**Problem: association and virial coefficients of a process gas**

Hydrogen fluoride vapour in the feed line of an oxide-etch chamber is at T = 300 K and p = 10 kPa. Model it as an ideal mixture of HF, (HF)₂ and (HF)₃ in chemical equilibrium. The concentration constants K_l = n_l/n₁^l, with n_l the number density of l-mers, have the assumed values K₂ = 20 nm³ and K₃ = 500 nm⁶. Let n be the number density of HF units, free or bound, and Z = p/(nkT).

(a) Find the virial coefficients B and C in Z = 1 + Bn + Cn² + …

(b) Find n and Z at the stated pressure, and compare Z with the series cut after Cn².

(c) Set K₃ = 0. Find Z as a function of the monomer density, its limits, and the pressure at which Z = 3/4.

**Solution**

**(a)** Each species is an ideal classical gas, so μ_l = kT ln(n_l/φ_l), where φ_l(T) is its one-particle partition function per volume. Equilibrium requires μ_l = lμ₁. With z = n₁ = φ₁ exp(μ₁/kT) this gives

n_l = K_l z^l, K_l = φ_l/φ₁^l, K₁ = 1.

The partial pressures n_l kT add up to

p/kT = z + K₂z² + K₃z³.

The Mayer series of the same gas, treated as one component, is p/kT = Σ b_l z^l, with z normalised so that z/n → 1 as n → 0. Equal powers of z have equal coefficients, hence b_l = K_l, with b_l = 0 for l > 3 in this model.

Counting HF units gives

n = z + 2K₂z² + 3K₃z³.

Inversion in powers of n yields

z = n − 2K₂n² + (8K₂² − 3K₃)n³ + …

Substitution into p/kT gives

p/kT = n − K₂n² + (4K₂² − 2K₃)n³ + …

Therefore

B = −K₂ = −20 nm³, or −1.20 × 10⁴ cm³/mol,

C = 4K₂² − 2K₃ = 600 nm⁶, or 2.18 × 10⁸ cm⁶/mol².

**(b)** The total density of molecules of all sizes is p/kT = 2.41 × 10¹⁸ cm⁻³. Put z = x p/kT. The pressure equation becomes

x + a₂x² + a₃x³ = 1,

with the pure numbers a₂ = K₂p/kT = 0.0483 and a₃ = K₃(p/kT)² = 0.00291. The left side increases with x for x > 0, so there is one positive root, x = 0.9536. Then

z = 2.302 × 10¹⁸ cm⁻³,

n = z + 2K₂z² + 3K₃z³ = 2.533 × 10¹⁸ cm⁻³,

Z = (p/kT)/n = 0.9533.

The HF units are distributed as follows.

| Species | Share of HF units | Value (%) |
|---|---|---|
| HF | z/n | 90.9 |
| (HF)₂ | 2K₂z²/n | 8.37 |
| (HF)₃ | 3K₃z³/n | 0.723 |

The series cut after Cn² gives 1 + Bn + Cn² = 0.9532, which differs from Z by 1.3 × 10⁻⁴.

The cut series follows Z closely at the stated pressure, but at higher pressures it passes through a minimum and rises while Z keeps falling. Both are plotted against pressure, with T = 300 K, K₂ = 20 nm³ and K₃ = 500 nm⁶ held fixed.

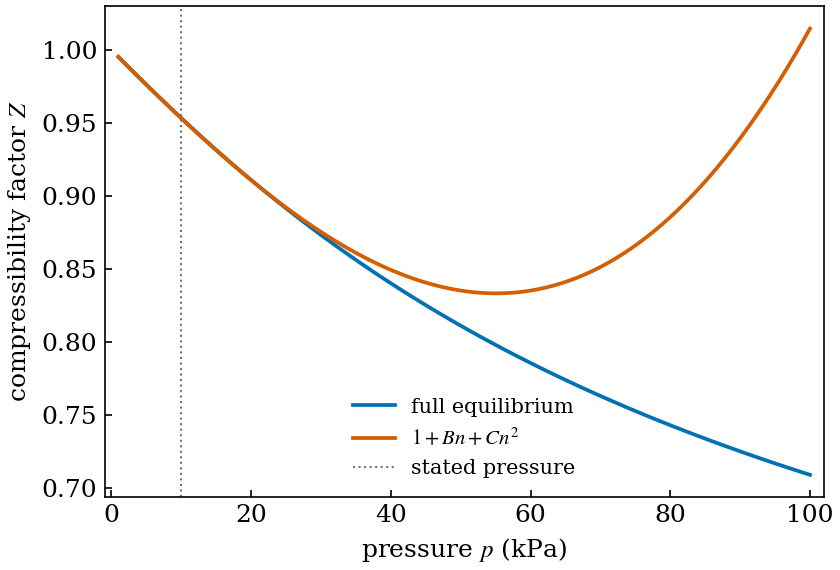

**(c)** For dimers alone,

Z = (z + K₂z²)/(z + 2K₂z²) = ½[1 + 1/(1 + 2K₂z)].

Its derivative, dZ/dz = −K₂/(1 + 2K₂z)², is negative. Z therefore falls steadily from 1 at z → 0, where all units are monomers, to 1/2 at z → ∞, where the share of units in dimers tends to 1.

Z = 3/4 requires 2K₂z = 1, so z = 1/(2K₂). The pressure is then

p = kT(z + K₂z²) = 3kT/(4K₂) = 155 kPa.

This pressure and the values in (a) and (b) belong to the model with the assumed constants.